# Long-range exchange fraction of a two-dimensional layer

## Statement

Hartree atomic units and Gaussian electrostatics are used. Two unit charges in vacuum interact by $v(r)=1/r$, whose in-plane Fourier transform is $v(q)=2\pi/q$. A hybrid functional contains the nonlocal exchange operator $-\gamma(\mathbf r,\mathbf r')K(|\mathbf r-\mathbf r'|)$, where $\gamma$ is the one-particle density matrix of one spin. A dielectric-dependent hybrid is defined here by setting the kernel $K$ equal to the statically screened interaction $W$. Its Fock fractions in real and reciprocal space, and its long-range fraction, are

$$\alpha(r)=rW(r),\qquad \tilde\alpha(q)=\frac{W(q)}{v(q)},\qquad \alpha_\infty=\lim_{q\to0}\tilde\alpha(q).$$

Take an insulating sheet of zero thickness with linear, isotropic in-plane response. Its polarisability $\chi$, the dipole moment per area divided by the in-plane field, is a length and is taken to be independent of $q$. The sheet lies between two half-spaces with dielectric constants $\epsilon_1$ and $\epsilon_2$. Put

$$r_0=2\pi\chi,\qquad \kappa=\frac{\epsilon_1+\epsilon_2}{2},\qquad r_*=\frac{r_0}{\kappa}.$$

**Screened interaction.** The dielectric function $\epsilon(q)=v(q)/W(q)$ and the interaction within the sheet are

$$\epsilon(q)=\kappa+r_0q,\qquad W(q)=\frac{2\pi}{q\,(\kappa+r_0q)}. \tag{1}$$

**Long-range fraction.** For $r\gg r_*$ the interaction tends to $1/(\kappa r)$, and

$$\alpha_\infty=\lim_{r\to\infty}\alpha(r)=\frac{2}{\epsilon_1+\epsilon_2}. \tag{2}$$

This value does not contain $\chi$. A free-standing sheet has $\epsilon(q)=1+2\pi\chi q$ and $\alpha_\infty=1$.

**Supercell constants.** Sheets repeated in vacuum with period $L$ have the macroscopic constants

$$\epsilon_\parallel=1+\frac{4\pi\chi}{L},\qquad \frac1{\epsilon_\perp}=1-\frac{4\pi\chi_\perp}{L}, \tag{3}$$

where $\chi_\perp$ is the normal dipole moment per area divided by the normal field outside the sheet. Both depend on the amount of vacuum, so neither defines a Fock fraction of the layer.

These statements are proved below for a model with one oscillator per wave. The limit $\alpha_\infty=1/\kappa$ is then extended to a sheet with an arbitrary gapped spectrum.

## Interaction between the half-spaces

Let the sheet occupy $z=0$. Each half-space is local and uniaxial, with an in-plane constant $\epsilon_x$ and a normal constant $\epsilon_z$. A potential of in-plane wave number $q$ obeys $\epsilon_z\phi''=\epsilon_xq^2\phi$ there, so it decays as $e^{-\eta q|z|}$ with $\eta=\sqrt{\epsilon_x/\epsilon_z}$.

At the surface of half-space $i$, the displacement field directed away from the sheet is $\epsilon_z\eta q\,\phi(0)=\epsilon_iq\,\phi(0)$, with

$$\epsilon_i=\sqrt{\epsilon_x\epsilon_z}.$$

This geometric mean, formed with the constants of that half-space, is the quantity that enters $\kappa$. For a charge wave of amplitude $\sigma$ in the plane, Gauss's law reads $(\epsilon_1+\epsilon_2)q\,\phi(0)=4\pi\sigma$. The interaction before the sheet responds is therefore

$$v_\kappa(q)=\frac{2\pi}{\kappa q}. \tag{4}$$

## The one-mode model

The sheet of area $S$ holds $n$ electrons per area, bound harmonically with frequency $\omega_0$ to a fixed neutralising background. Their in-plane displacement is a continuous field $\mathbf u(\mathbf r)$. The polarisation is $-n\mathbf u$, and the charge density is defined as $n\nabla\cdot\mathbf u$. A uniform field $\mathbf E$ gives $\mathbf u=-\mathbf E/\omega_0^2$, so

$$\chi=\frac{n}{\omega_0^2}.$$

Transverse displacements carry no charge and do not couple to external charges. Different longitudinal standing waves decouple because the energy is quadratic and translationally invariant. It suffices to treat one of them,

$$\mathbf u=\sqrt{\frac{2}{nS}}\;Q\,\hat{\mathbf q}\,\sin(\mathbf q\cdot\mathbf r).$$

The normalisation gives the coordinate $Q$ unit mass. Its charge density is $\sqrt n\,qQ$ times the normalised wave $\sqrt{2/S}\cos(\mathbf q\cdot\mathbf r)$. Add a static external charge of amplitude $s$ in the same wave. With $p$ the momentum conjugate to $Q$, the Hamiltonian is

$$H=\tfrac12p^2+\tfrac12\omega_0^2Q^2+\tfrac12v_\kappa\left(s+\sqrt n\,qQ\right)^2. \tag{5}$$

Completing the square gives

$$H=\tfrac12p^2+\tfrac12\Omega^2(Q-Q_0)^2+\tfrac12v_\kappa\frac{\omega_0^2}{\Omega^2}\,s^2,$$

where

$$\Omega^2=\omega_0^2+nq^2v_\kappa=\omega_0^2(1+r_*q),\qquad Q_0=-\frac{\sqrt n\,q\,v_\kappa s}{\Omega^2}. \tag{6}$$

This is a displaced oscillator with the levels

$$E_\nu=\left(\nu+\tfrac12\right)\Omega+\tfrac12v_\kappa\frac{\omega_0^2}{\Omega^2}\,s^2,\qquad \nu=0,1,2,\dots$$

The static screened interaction is defined by writing the $s$-dependent part of the ground-state energy as $\tfrac12Ws^2$. Hence

$$W(q)=v_\kappa\frac{\omega_0^2}{\Omega^2},\qquad \tilde\alpha(q)=\frac1\kappa\,\frac{\omega_0^2}{\Omega^2}=\frac1{\kappa+r_0q}, \tag{7}$$

which proves Eq. (1) at any coupling strength.

The total charge in the wave is $s+\sqrt n\,qQ_0=s/(1+r_*q)$. The sheet thus cancels the fraction $r_*q/(1+r_*q)$ of the external charge, and this fraction vanishes as $q\to0$. The cause is visible in Eq. (6): the response of the bound charge carries a factor $q^2$, while the interaction grows as $1/q$. Their product tends to zero, $\Omega$ tends to $\omega_0$, and $\tilde\alpha$ tends to $1/\kappa$.

## The fraction in real space

Insert the identity

$$\frac1{1+r_*q}=\int_0^\infty e^{-t}\,e^{-qr_*t}\,dt$$

into Eq. (1). The function $2\pi e^{-qz}/q$ is the in-plane transform of $1/\sqrt{r^2+z^2}$, so

$$W(r)=\frac1\kappa\int_0^\infty\frac{e^{-t}\,dt}{\sqrt{r^2+r_*^2t^2}}.$$

Multiplication by $r$ gives

$$\alpha(r)=\frac1\kappa f\!\left(\frac r{r_*}\right),\qquad f(x)=\int_0^\infty\frac{e^{-t}\,dt}{\sqrt{1+t^2/x^2}}=\frac{\pi x}{2}\left[\mathbf H_0(x)-Y_0(x)\right]. \tag{8}$$

The last form is the integral representation of the difference between the Struve function $\mathbf H_0$ and the Bessel function of the second kind $Y_0$.

At fixed $t$, the factor $(1+t^2/x^2)^{-1/2}$ rises monotonically from 0 to 1 as $x$ grows. By dominated convergence, $\alpha(r)$ rises from 0 at the origin to $1/\kappa$ at infinity. This proves Eq. (2). It also shows that no constant Fock fraction reproduces $W$ at all distances.

For $y>0$, Taylor's theorem places $(1+y)^{-1/2}$ between $1-y/2$ and $1-y/2+3y^2/8$. With $y=t^2/x^2$ and $\int_0^\infty t^ke^{-t}dt=k!$, this yields

$$1-\frac1{x^2}<f(x)<1-\frac1{x^2}+\frac9{x^4}. \tag{9}$$

The fraction is therefore within 1% of its limit for $r\ge10\,r_*$.

## Numbers for a model of encapsulated MoS₂

The sheet is given the hexagonal cell of 2H MoS₂, with the compiled lattice constant $a$ = 3.16 Å (300 K, listed by arXiv:1605.07067). The cell area is $\sqrt3\,a^2/2$ = 8.65 Å².

The model assumes 2 electrons per cell and an oscillator energy $\omega_0$ = 2 eV. They give $\chi$ = 6.34 Å and $r_0$ = 39.9 Å. The half-spaces stand for hexagonal BN and have the assumed constants $\epsilon_x$ = 5 and $\epsilon_z$ = 3, so that $\epsilon_i$ = 3.87. All results that rest on these assumed parameters are the model's.

The table evaluates Eqs. (2) and (6) to (8).

| Quantity | Free-standing | Dielectric on one side | Encapsulated |
|---|---|---|---|
| $\kappa$ | 1 | 2.44 | 3.87 |
| $r_*$ (Å) | 39.9 | 16.4 | 10.3 |
| $\Omega$ (eV) at $q$ = 0.1 Å⁻¹ | 4.47 | 3.25 | 2.85 |
| $\tilde\alpha$ at $q$ = 0.1 Å⁻¹ | 0.201 | 0.156 | 0.127 |
| $\alpha$ at $r$ = 5 Å | 0.289 | 0.194 | 0.151 |
| $\alpha$ at $r$ = 20 Å | 0.593 | 0.327 | 0.226 |
| $\alpha$ at $r$ = 100 Å | 0.911 | 0.401 | 0.256 |
| $\alpha$ at $r$ = 500 Å | 0.994 | 0.410 | 0.258 |
| $\alpha_\infty$ | 1 | 0.410 | 0.258 |

Encapsulation divides both the limiting fraction and the crossover length by $\kappa$. The distance $10\,r_*$ falls from 399 Å to 103 Å. At $r$ = 5 Å the free-standing fraction is 1.91 times the encapsulated one, a smaller ratio than the limiting value $\kappa$ = 3.87.

The free-standing sheet is compared with the same sheet on one dielectric and between two in the plot of $\alpha(r)$ from Eq. (8), with $r_0$ = 39.9 Å and $\epsilon_i$ = 3.87 held fixed. The three curves lie close together at short distances and separate as each rises to its own limit $1/\kappa$. The encapsulated sheet levels off first and lowest, at 0.258, while the free-standing fraction comes within 1% of its limit only near $10\,r_*$ = 399 Å.

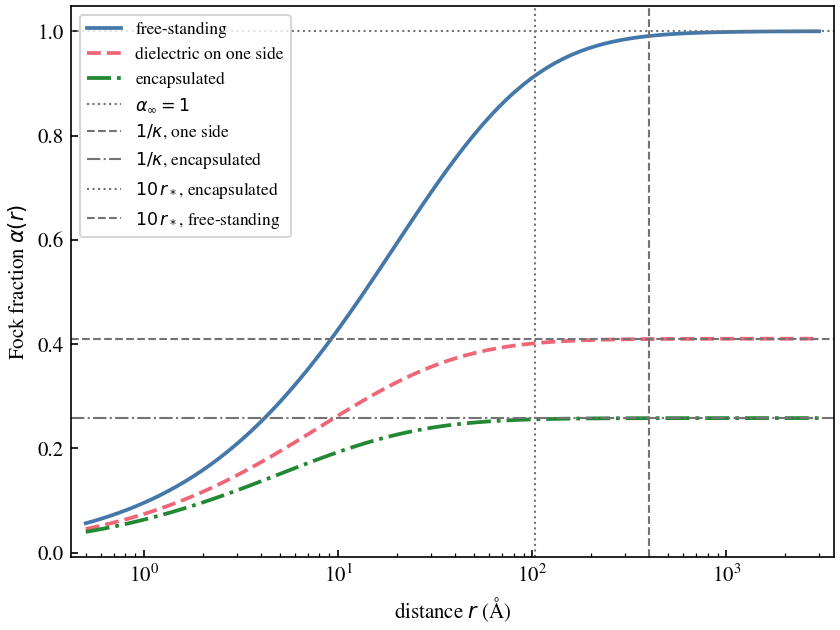

## The model in a supercell

Place copies of the sheet in vacuum at $z=mL$, with $m$ running over the integers, and let all of them carry the same charge wave. The interaction per sheet is a geometric series,

$$v_L(q)=\frac{2\pi}{q}\sum_{m=-\infty}^{\infty}e^{-q|m|L}=\frac{2\pi}{q}\coth\frac{qL}{2}.$$

The Hamiltonian per sheet is Eq. (5) with $v_L$ in place of $v_\kappa$. The same solution gives

$$\epsilon_L(q)=\frac{v_L}{W_L}=\frac{\Omega^2}{\omega_0^2}=1+r_0q\coth\frac{qL}{2}. \tag{10}$$

For $qL\gg1$ this returns the free-standing result $1+r_0q$. For $qL\ll1$ the interaction becomes $4\pi/(q^2L)$, which cancels the factor $q^2$ of the response. The limit $q\to0$ is then $1+2r_0/L=1+4\pi\chi/L$, the first relation of Eq. (3). Its excess over 1 is produced by the periodic copies.

For the normal direction, give each sheet one further mode, a uniform dipole moment per area $P_z$. A uniform dipole sheet produces no field outside itself and a potential step $4\pi P_z$ across itself. The field between the sheets equals the displacement field $D$, so $P_z=\chi_\perp D$. The field averaged over one period is

$$\bar E=D-\frac{4\pi P_z}{L}=D\left(1-\frac{4\pi\chi_\perp}{L}\right).$$

With $\epsilon_\perp=D/\bar E$ and $L>4\pi\chi_\perp$, this is the second relation of Eq. (3).

To fix $\chi_\perp$, treat bulk 2H MoS₂ as such a stack, with two layers per lattice period $c$. The compiled values are $c$ = 12.294 Å (300 K, listed by arXiv:1605.07067) and a high-frequency dielectric constant of 6.25 along $c$ (Pike 2018). Setting $L=c/2$ gives $\chi_\perp$ = 0.411 Å. With $\chi$ and $\chi_\perp$ held fixed, Eq. (3) yields:

| $L$ (Å) | $\epsilon_\parallel$ | $1/\epsilon_\parallel$ | $1/\epsilon_\perp$ |
|---|---|---|---|
| 6.15 ($=c/2$) | 14.0 | 0.0716 | 0.160 |
| 20 | 4.99 | 0.201 | 0.742 |
| 40 | 2.99 | 0.334 | 0.871 |
| 100 | 1.80 | 0.556 | 0.948 |

Every row describes the same sheet, whose free-standing long-range fraction is 1. A prescription $\alpha=1/\epsilon$ would assign it a different value for each period and each direction. Both columns of inverse constants tend to 1 as $L\to\infty$, and $1/\epsilon_\parallel$ reaches $9/10$ at $L=18r_0$ = 718 Å. It passes through the encapsulated value $1/\kappa$ at $L=2r_0/(\kappa-1)$ = 27.7 Å, although the cell contains no encapsulant.

The combinations that do not depend on the period are

$$\chi=\frac{L(\epsilon_\parallel-1)}{4\pi},\qquad \chi_\perp=\frac{L}{4\pi}\left(1-\frac1{\epsilon_\perp}\right).$$

A supercell thus supplies $r_0$ through the first of these, and the surroundings supply $\kappa$. Together they fix the kernel in Eq. (1).

## Comparison with a general gapped sheet

Replace the oscillators by $N=nS$ independent electrons confined to the plane, in a real local periodic potential with an excitation gap $\Delta>0$. Screening is treated in the random-phase approximation, with the response taken diagonal in the wave vector, that is, without local fields.

Let $\rho_{\mathbf q}$ be the sum of $e^{i\mathbf q\cdot\mathbf r}$ over the electrons, and let the excited states $|j\rangle$ have excitation energies $E_j\ge\Delta$. The static density response and the $f$-sum rule are

$$\Pi(\mathbf q)=-\frac2S\sum_j\frac{|\langle j|\rho_{\mathbf q}|0\rangle|^2}{E_j},\qquad \sum_jE_j\,|\langle j|\rho_{\mathbf q}|0\rangle|^2=\frac{Nq^2}{2}.$$

Define $\chi(\mathbf q)=-\Pi(\mathbf q)/q^2$. Since $1/E_j\le E_j/\Delta^2$, the sum rule gives

$$0\le\chi(\mathbf q)\le\frac{n}{\Delta^2}.$$

The screening equation $W=v_\kappa+v_\kappa\Pi W$ has the solution of Eq. (1) with $\chi(\mathbf q)$ in place of $\chi$. Consequently

$$\frac{1}{\kappa+2\pi nq/\Delta^2}\le\tilde\alpha(\mathbf q)\le\frac1\kappa. \tag{11}$$

Both bounds tend to $1/\kappa$ as $q\to0$, so $\alpha_\infty=1/\kappa$ for every such sheet and every direction of $\mathbf q$.

The one-mode model puts all of its oscillator strength at the single energy $\Delta=\omega_0$. Its fraction, Eq. (7), equals the lower bound in Eq. (11) at every $q$. Among sheets of given density and gap it therefore screens most strongly, and its long-range fraction is still that of the surroundings.

## Encapsulation of finite thickness

Replace a half-space by a slab $0<z<d$ with vacuum beyond it. The potential in the slab that joins onto the decaying vacuum solution is proportional to

$$\cosh[\eta q(d-z)]+\frac1{\epsilon_i}\sinh[\eta q(d-z)].$$

The ratio of the displacement field to $q\phi$ at $z=0$ then replaces $\epsilon_i$ in Eq. (4):

$$\epsilon_i(q)=\epsilon_i\,\frac{1+\epsilon_i\tanh(\eta qd)}{\epsilon_i+\tanh(\eta qd)}.$$

This tends to $\epsilon_i$ for $\eta qd\gg1$ and to 1 for $q\to0$. For a sheet between two such slabs, the fraction $2/(\epsilon_1+\epsilon_2)$ holds in the window $1/(\eta d)\ll q\ll1/r_*$, and the limit $q\to0$ is $\alpha_\infty=1$.